# Appendix: The electrostatic force theorem

## 1. Premises and statement

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr ($a_0$), energies in hartree ($E_h$) and forces in $E_h/a_0$. The system consists of $N$ electrons at positions $\mathbf r_i$ and of point nuclei with charges $Z_A$ at distinct positions $\mathbf R_A$. The nuclear configuration is denoted by $\mathcal R$. Four premises are made.

**P1 (Hamiltonian).** The nuclei are clamped, the electrons are nonrelativistic, and the system is isolated in infinite space with no external field. The electronic Hamiltonian is

$$H(\mathcal R)=-\frac12\sum_i\nabla_i^2+\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}-\sum_i\sum_A\frac{Z_A}{|\mathbf r_i-\mathbf R_A|}. \tag{1}$$

By Kato's theorem it is self-adjoint on a domain that does not depend on $\mathcal R$, namely the antisymmetric functions that are square-integrable together with their derivatives up to second order.

**P2 (Stationary state).** The electrons occupy a normalised eigenstate,

$$H(\mathcal R)\Psi(\mathcal R)=\varepsilon(\mathcal R)\Psi(\mathcal R),\qquad\langle\Psi|\Psi\rangle=1, \tag{2}$$

where brackets include integration over all electron positions and summation over spins.

**P3 (Continuous branch).** Equation (2) holds throughout a neighbourhood of the configuration considered, and $\Psi(\mathcal R)$, with a suitable choice of phase, is continuous there in the norm

$$\|\phi\|_1^2=\|\phi\|^2+\sum_i\|\nabla_i\phi\|^2, \tag{3}$$

where $\|\phi\|^2=\langle\phi|\phi\rangle$. For a degenerate level, P3 requires that such a branch exist, and the result refers to that branch.

**P4 (Force).** The force on nucleus $A$ is the negative gradient of the Born–Oppenheimer energy $E$ with respect to $\mathbf R_A$, the other nuclei being fixed:

$$\mathbf F_A=-\nabla_AE,\qquad E=\varepsilon+V_{nn},\qquad V_{nn}=\sum_{A<B}\frac{Z_AZ_B}{|\mathbf R_A-\mathbf R_B|}. \tag{4}$$

The electron number density, which is non-negative and integrates to $N$, is defined by

$$n(\mathbf r)=N\sum_{\text{spins}}\int|\Psi(\mathbf r,\mathbf r_2,\dots,\mathbf r_N)|^2\,d^3r_2\cdots d^3r_N. \tag{5}$$

**Theorem.** Under P1–P4 the energy is differentiable in the nuclear positions, and

$$\boxed{\;\mathbf F_A=Z_A\int n(\mathbf r)\,\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|^3}\,d^3r+\sum_{B\ne A}Z_AZ_B\,\frac{\mathbf R_A-\mathbf R_B}{|\mathbf R_A-\mathbf R_B|^3}\;} \tag{6}$$

with an absolutely convergent integral.

## 2. The difference of two eigenvalues

Displace nucleus $A$ by $h\mathbf e$, where $\mathbf e$ is a unit vector and $h$ is small enough for P3 to apply. Quantities at the displaced configuration carry the subscript $h$. Both $\Psi$ and $\Psi_h$ lie in the common domain of $H$ and $H_h$. Letting $H_h$ act to the right and the self-adjoint $H$ to the left gives

$$\langle\Psi|H_h|\Psi_h\rangle=\varepsilon_h\langle\Psi|\Psi_h\rangle,\qquad\langle\Psi|H|\Psi_h\rangle=\varepsilon\langle\Psi|\Psi_h\rangle.$$

Subtraction yields

$$(\varepsilon_h-\varepsilon)\langle\Psi|\Psi_h\rangle=\langle\Psi|H_h-H|\Psi_h\rangle. \tag{7}$$

The kinetic energy, the electron–electron repulsion and the attraction to the other nuclei do not contain $\mathbf R_A$, so they cancel in the difference of the Hamiltonians:

$$H_h-H=-Z_A\sum_i\left(\frac{1}{|\mathbf r_i-\mathbf R_A-h\mathbf e|}-\frac{1}{|\mathbf r_i-\mathbf R_A|}\right).$$

Define $\mathbf g(\mathbf x)=\mathbf x/|\mathbf x|^3$. Since $\nabla_{\mathbf a}|\mathbf r-\mathbf a|=-(\mathbf r-\mathbf a)/|\mathbf r-\mathbf a|$, the chain rule gives

$$\nabla_{\mathbf a}\frac{1}{|\mathbf r-\mathbf a|}=\mathbf g(\mathbf r-\mathbf a). \tag{8}$$

If no electron lies on the segment swept by the nucleus, the fundamental theorem of calculus therefore gives

$$H_h-H=-Z_A\sum_i\int_0^h\mathbf e\cdot\mathbf g(\mathbf r_i-\mathbf R_A-s\mathbf e)\,ds. \tag{9}$$

The excluded electron configurations have measure zero and do not contribute to Eq. (7).

## 3. The limit of vanishing displacement

To control the inverse-square singularity of $\mathbf g$, define for any point $\mathbf a$ the form

$$b_{\mathbf a}(\phi_1,\phi_2)=\sum_i\langle\phi_1|\,\mathbf e\cdot\mathbf g(\mathbf r_i-\mathbf a)\,|\phi_2\rangle.$$

Hardy's inequality states that a function $f$ on three-dimensional space, square-integrable together with its gradient, obeys

$$\int\frac{|f|^2}{|\mathbf r-\mathbf a|^2}\,d^3r\le4\int|\nabla f|^2\,d^3r.$$

Use $|\mathbf e\cdot\mathbf g(\mathbf x)|\le|\mathbf x|^{-2}$ and the Cauchy–Schwarz inequality, and then apply Hardy's inequality to the coordinate $\mathbf r_i$ with the other coordinates fixed:

$$|b_{\mathbf a}(\phi_1,\phi_2)|\le\sum_i\left\|\frac{\phi_1}{|\mathbf r_i-\mathbf a|}\right\|\left\|\frac{\phi_2}{|\mathbf r_i-\mathbf a|}\right\|\le4\sum_i\|\nabla_i\phi_1\|\,\|\nabla_i\phi_2\|\le4\|\phi_1\|_1\|\phi_2\|_1. \tag{10}$$

This bound is independent of $\mathbf a$, and it also holds with the integrand replaced by its absolute value. The integrals thus converge absolutely, and Fubini's theorem allows the integration over $s$ to be taken outside the bracket when Eq. (9) is inserted in Eq. (7). Division by $h$ gives

$$\frac{\varepsilon_h-\varepsilon}{h}\,\langle\Psi|\Psi_h\rangle=-\frac{Z_A}{h}\int_0^hb_{\mathbf R_A+s\mathbf e}(\Psi,\Psi_h)\,ds. \tag{11}$$

Let $T_s$ be the translation that replaces every argument $\mathbf r_i$ of a function by $\mathbf r_i+s\mathbf e$. It preserves the norm (3), and $\|T_s\Psi-\Psi\|_1\to0$ as $s\to0$, because translation is continuous on square-integrable functions and commutes with the gradient. A change of integration variables shows that

$$b_{\mathbf R_A+s\mathbf e}(\Psi,\Psi)=b_{\mathbf R_A}(T_s\Psi,T_s\Psi).$$

The integrand of Eq. (11) therefore differs from $b_{\mathbf R_A}(\Psi,\Psi)$ by the three terms

$$b_{\mathbf R_A+s\mathbf e}(\Psi,\Psi_h-\Psi)+b_{\mathbf R_A}(T_s\Psi-\Psi,T_s\Psi)+b_{\mathbf R_A}(\Psi,T_s\Psi-\Psi).$$

Applying Eq. (10) to each of them gives

$$\left|b_{\mathbf R_A+s\mathbf e}(\Psi,\Psi_h)-b_{\mathbf R_A}(\Psi,\Psi)\right|\le4\|\Psi\|_1\left(\|\Psi_h-\Psi\|_1+2\|T_s\Psi-\Psi\|_1\right). \tag{12}$$

As $h\to0$, the first term on the right vanishes by P3, and the second vanishes uniformly for $|s|\le|h|$. The average over $s$ in Eq. (11) thus tends to $b_{\mathbf R_A}(\Psi,\Psi)$, while $\langle\Psi|\Psi_h\rangle\to1$ by P3. The derivative of $\varepsilon$ along $\mathbf e$ consequently exists and equals $-Z_Ab_{\mathbf R_A}(\Psi,\Psi)$.

The same estimates show that this derivative is continuous in $\mathcal R$. A function with continuous partial derivatives is differentiable, so

$$\nabla_A\varepsilon=-Z_A\sum_i\langle\Psi|\,\mathbf g(\mathbf r_i-\mathbf R_A)\,|\Psi\rangle=\langle\Psi|\nabla_AH|\Psi\rangle. \tag{13}$$

This is the Hellmann–Feynman relation for a nuclear displacement, obtained without assuming that $\Psi$ is differentiable in $\mathcal R$.

## 4. Reduction to the density

Antisymmetry of $\Psi$ makes $|\Psi|^2$ symmetric under the exchange of two electrons. The $N$ terms of the sum in Eq. (13) are therefore equal, and the sum is $N$ times the term with $i=1$. The factor $\mathbf g(\mathbf r_1-\mathbf R_A)$ is independent of the spins and of the other electron positions. Summing and integrating over these produces the density (5):

$$-\nabla_A\varepsilon=Z_A\int n(\mathbf r)\,\mathbf g(\mathbf r-\mathbf R_A)\,d^3r. \tag{14}$$

Absolute convergence follows from Eq. (10).

In $V_{nn}$, each partner $B\ne A$ appears once together with $A$. Equation (8) with $\mathbf r=\mathbf R_B$ and $\mathbf a=\mathbf R_A$, combined with $\mathbf g(-\mathbf x)=-\mathbf g(\mathbf x)$, gives

$$-\nabla_AV_{nn}=\sum_{B\ne A}Z_AZ_B\,\mathbf g(\mathbf R_A-\mathbf R_B). \tag{15}$$

By P4 the force is the sum of Eqs. (14) and (15), which proves Eq. (6).

The charge density of everything except nucleus $A$ is $\rho_A(\mathbf r)=-n(\mathbf r)+\sum_{B\ne A}Z_B\,\delta(\mathbf r-\mathbf R_B)$. By Coulomb's law its electric field at a point $\mathbf x$ is $\boldsymbol{\mathcal E}_A(\mathbf x)=\int\rho_A(\mathbf r)\,\mathbf g(\mathbf x-\mathbf r)\,d^3r$. Because $\mathbf g$ is odd, Eq. (6) becomes

$$\mathbf F_A=Z_A\,\boldsymbol{\mathcal E}_A(\mathbf R_A). \tag{16}$$

The force is thus the nuclear charge times the classical field of the electron density and the other nuclei. Each element of the density pulls the nucleus towards itself, and each other nucleus pushes it away. Kinetic energy and electron–electron repulsion affect the force through the density that they help to determine.

## 5. Trial functions

Replace P2 and P3 by the premise that $\Phi(\mathcal R)$ is a normalised antisymmetric trial function, differentiable in $\mathcal R$ in the norm (3). Let $\tilde n$ be its density and $\tilde\varepsilon=\langle\Phi|H|\Phi\rangle$ its energy, with kinetic matrix elements written with one gradient on each factor. The product rule gives

$$\nabla_A\tilde\varepsilon=\langle\Phi|\nabla_AH|\Phi\rangle+2\,\mathrm{Re}\,\langle\nabla_A\Phi|H|\Phi\rangle.$$

Normalisation implies $\mathrm{Re}\,\langle\nabla_A\Phi|\Phi\rangle=0$, so $H$ may be replaced by $H-\tilde\varepsilon$ in the last term. The first term reduces to the density as in Section 4, and hence

$$-\nabla_A\tilde\varepsilon=Z_A\int\tilde n(\mathbf r)\,\mathbf g(\mathbf r-\mathbf R_A)\,d^3r+\boldsymbol\Pi_A,\qquad\boldsymbol\Pi_A=-2\,\mathrm{Re}\,\langle\nabla_A\Phi|H-\tilde\varepsilon|\Phi\rangle. \tag{17}$$

The Pulay term $\boldsymbol\Pi_A$ vanishes for an eigenfunction. It also vanishes for a Rayleigh–Ritz eigenvector in a finite basis that is independent of $\mathcal R$, since $\nabla_A\Phi$ then lies in the span of the basis, to which $(H-\tilde\varepsilon)\Phi$ is orthogonal.

## 6. Illustration: the antibonding $\sigma_u$ state of H₂⁺

### Geometry

Place protons $A$ and $B$ on the $z$ axis at $-R/2$ and $+R/2$, and let $r_A$ and $r_B$ be the distances of the electron from them. The branch of P3 is taken to be the lowest state that is independent of the azimuth and odd under inversion through the midpoint. Axial symmetry removes the transverse force, and inversion symmetry of $n$ makes the forces on the two protons opposite. Let $F$ be the $z$ component of the force on $B$, so that positive values mean repulsion. Equation (6) reads

$$F=F_{\rm el}+\frac{1}{R^2},\qquad F_{\rm el}=\int n\,\frac{z-R/2}{r_B^3}\,d^3r, \tag{18}$$

and Eq. (14) asserts that $F_{\rm el}=-d\varepsilon/dR$.

Introduce the prolate spheroidal coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$. Then $z=R\xi\eta/2$ and $r_B=R(\xi-\eta)/2$, and the volume element integrated over the azimuth is $2\pi(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$. The state is odd in $\eta$. Multiplied by $R^2(\xi^2-\eta^2)/2$, the Schrödinger equation becomes

$$\left[-\partial_\xi(\xi^2-1)\partial_\xi-\partial_\eta(1-\eta^2)\partial_\eta-2R\xi\right]\Psi=\varepsilon\,\frac{R^2}{2}(\xi^2-\eta^2)\,\Psi. \tag{19}$$

### Energy and wavefunction

Expand $\Psi$ in the 40 products of the orthonormal functions

$$u_j(\xi)=\sqrt{2\kappa}\;e^{-\kappa(\xi-1)}L_j\big(2\kappa(\xi-1)\big),\qquad v_l(\eta)=\sqrt{\frac{2l+1}{2}}\,P_l(\eta),$$

with $j=0,\dots,9$ and $l=1,3,5,7$. Here $L_j$ and $P_l$ are Laguerre and Legendre polynomials, and the basis exponent has the assumed value $\kappa$ = 1.5.

Let $\mathsf X_1$ and $\mathsf X_2$ be the matrices of $\xi$ and $\xi^2$ between the $u_j$, and let $D_{jk}=\int_1^\infty(\xi^2-1)u_j'u_k'\,d\xi$. Let $\mathsf Y_2$ be the matrix of $\eta^2$ between the $v_l$, and let $\mathsf L$ be diagonal with entries $l(l+1)$. Projection of Eq. (19) gives the Rayleigh–Ritz problem

$$\left[(\mathsf D-2R\,\mathsf X_1)\otimes\mathsf 1+\mathsf 1\otimes\mathsf L\right]\mathsf c=\varepsilon\,\frac{R^2}{2}\left[\mathsf X_2\otimes\mathsf 1-\mathsf 1\otimes\mathsf Y_2\right]\mathsf c, \tag{20}$$

whose right-hand matrix is positive definite. For the lowest root put $p^2=-\varepsilon R^2/2$. The difference of the two sides is then the action on $\mathsf c$ of the positive semidefinite matrix

$$(\mathsf D-2R\,\mathsf X_1+p^2\mathsf X_2)\otimes\mathsf 1+\mathsf 1\otimes(\mathsf L-p^2\mathsf Y_2).$$

Its null vector is the product of the lowest normalised eigenvectors, $x_j$ and $y_l$, of the two matrices in parentheses. With $X=\sum_jx_ju_j$ and $Y=\sum_ly_lv_l$, the density is

$$n=\frac{X(\xi)^2\,Y(\eta)^2}{2\pi(R/2)^3\,\mathcal N},\qquad\mathcal N=\overline{\xi^2}-\overline{\eta^2},$$

where a bar denotes an average with weight $X^2$ or $Y^2$.

### The field of the density

In these coordinates Eq. (18) becomes $F_{\rm el}=\frac{4}{R^2\mathcal N}\iint X^2Y^2w\,d\xi\,d\eta$, with the kernel

$$w=\frac{(\xi\eta-1)(\xi+\eta)}{(\xi-\eta)^2}=\xi-\frac{3\xi^2-1}{\xi-\eta}+\frac{2\xi(\xi^2-1)}{(\xi-\eta)^2}. \tag{21}$$

Define $G(\xi)=\int_{-1}^1Y^2(\xi-\eta)^{-1}d\eta$. The integral of $Y^2w$ over $\eta$ is then $\xi-(3\xi^2-1)G-2\xi(\xi^2-1)G'$. Integrate the term containing $G'$ by parts in $\xi$. The boundary terms vanish because $G$ diverges logarithmically at $\xi=1$ and $X$ decays exponentially, which leaves

$$F_{\rm el}=\frac{4}{R^2\mathcal N}\left\{\overline{\xi}+\int_1^\infty G\left[(3\xi^2-1)X^2+4\xi(\xi^2-1)XX'\right]d\xi\right\}. \tag{22}$$

For $l'\le l$, the quotient $[P_{l'}(\eta)-P_{l'}(\xi)]/(\xi-\eta)$ is a polynomial in $\eta$ of degree below $l$ and is orthogonal to $P_l$. Neumann's integral for the Legendre function of the second kind, $\int_{-1}^1P_l(\eta)(\xi-\eta)^{-1}d\eta=2Q_l(\xi)$, therefore gives

$$G(\xi)=\sum_{l,l'}\sqrt{(2l+1)(2l'+1)}\;y_ly_{l'}\,P_{\min(l,l')}(\xi)\,Q_{\max(l,l')}(\xi).$$

### A two-orbital trial function

To evaluate Eq. (17) for the same state, take $\Phi=(\chi_A-\chi_B)/\sqrt{2(1-S)}$ with $\chi_A=e^{-r_A}/\sqrt\pi$ and $\chi_B=e^{-r_B}/\sqrt\pi$. The required integrals are

$$S=\langle\chi_A|\chi_B\rangle=\left(1+R+\frac{R^2}{3}\right)e^{-R},\qquad K=\langle\chi_A|r_B^{-1}|\chi_B\rangle=(1+R)e^{-R},$$

$$J=\langle\chi_A|r_B^{-1}|\chi_A\rangle=\frac1R-\left(1+\frac1R\right)e^{-2R}.$$

From $H\chi_A=(-\tfrac12-r_B^{-1})\chi_A$ and its counterpart for $\chi_B$ follows $\tilde\varepsilon=-\tfrac12-(J-K)/(1-S)$.

Let primes on $S$ and $J$ denote derivatives with respect to $R$. In Eq. (18), the density $\chi_A^2$ contributes $J'$ by Eq. (8), and the spherical density $\chi_B^2$ contributes zero. Moving proton $B$ changes $\chi_B$ at the rate $\chi_B(z-R/2)/r_B$. The change of the normalisation factor drops out of the Pulay term because $\langle\Phi|H-\tilde\varepsilon|\Phi\rangle=0$. The two terms of Eq. (17) are thus

$$\tilde F_{\rm el}=\frac{J'/2-C_3}{1-S},\qquad\Pi=\frac{1}{1-S}\left[\frac{(J-K)S'}{1-S}+\frac{J'}{2}-C_2\right], \tag{23}$$

where $C_m=\int\chi_A\chi_B\,(z-R/2)\,r_B^{-m}\,d^3r$. With $\Lambda=\ln[(\xi+1)/(\xi-1)]$, integration over $\eta$ by means of Eq. (21) gives

$$C_3=R\int_1^\infty e^{-R\xi}\left[6\xi-(3\xi^2-1)\Lambda\right]d\xi,\qquad C_2=\frac{R^2}{2}\int_1^\infty e^{-R\xi}\left[2\xi(\xi^2-1)\Lambda-4\xi^2+2\right]d\xi.$$

### Values

The separation is $R$ = 2 bohr. For the 40-function basis, the energy slope is the central difference of the lowest roots of Eq. (20) at $R\pm\delta$, with an assumed step $\delta$ = 0.001 bohr, and the force of the density comes from Eq. (22). For the two-orbital function, the slope is the analytic derivative of $\tilde\varepsilon$, and the force of the density comes from Eq. (23).

| Wavefunction | Electronic energy ($E_h$) | Negative slope of electronic energy ($E_h/a_0$) | Force of the density ($E_h/a_0$) |
|---|---|---|---|
| 40 functions | -0.66753 | 0.06817 | 0.06817 |
| Two orbitals | -0.66085 | 0.08864 | 0.05311 |

In the 40-function basis the slope and the electrostatic force agree to better than one part in $10^4$. For the two-orbital function they differ by the Pulay term, for which Eq. (23) gives $\Pi$ = 0.03554 $E_h/a_0$. The electronic energy of this function lies 1.0% above the 40-function value, whereas the force of its density lies 22% below the 40-function value.

Equation (17) splits the negative energy slope of a trial function into the force of its density and the Pulay term, and the figure shows all three for the two-orbital function as $R$ varies, with the orbital exponent held fixed. Slope and density force both change from repulsive to attractive as the protons separate, and the gap $\Pi$ between them is widest at short distances. The point marks the 40-function force at $R$ = 2 bohr, which lies between the two estimates.

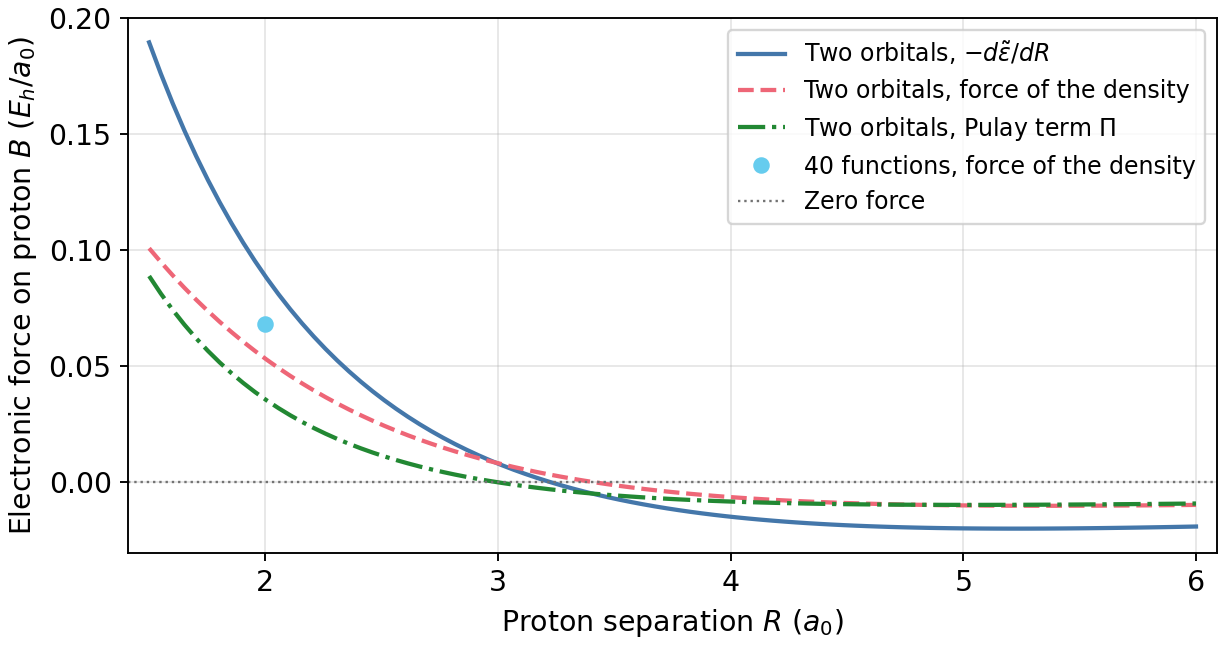

Adding the proton repulsion of 0.25000 $E_h/a_0$ to the 40-function result gives the total force $F$ = 0.31817 $E_h/a_0$, or 2.62 × 10⁻⁸ N. The electronic part is positive, and the integrand of Eq. (18) has the sign of $z-R/2$. At this separation the pull of the density lying beyond proton $B$ therefore outweighs that of all the remaining density, and the $\sigma_u$ electron drives the protons apart, raising the force to 1.27 times the repulsion of the bare protons.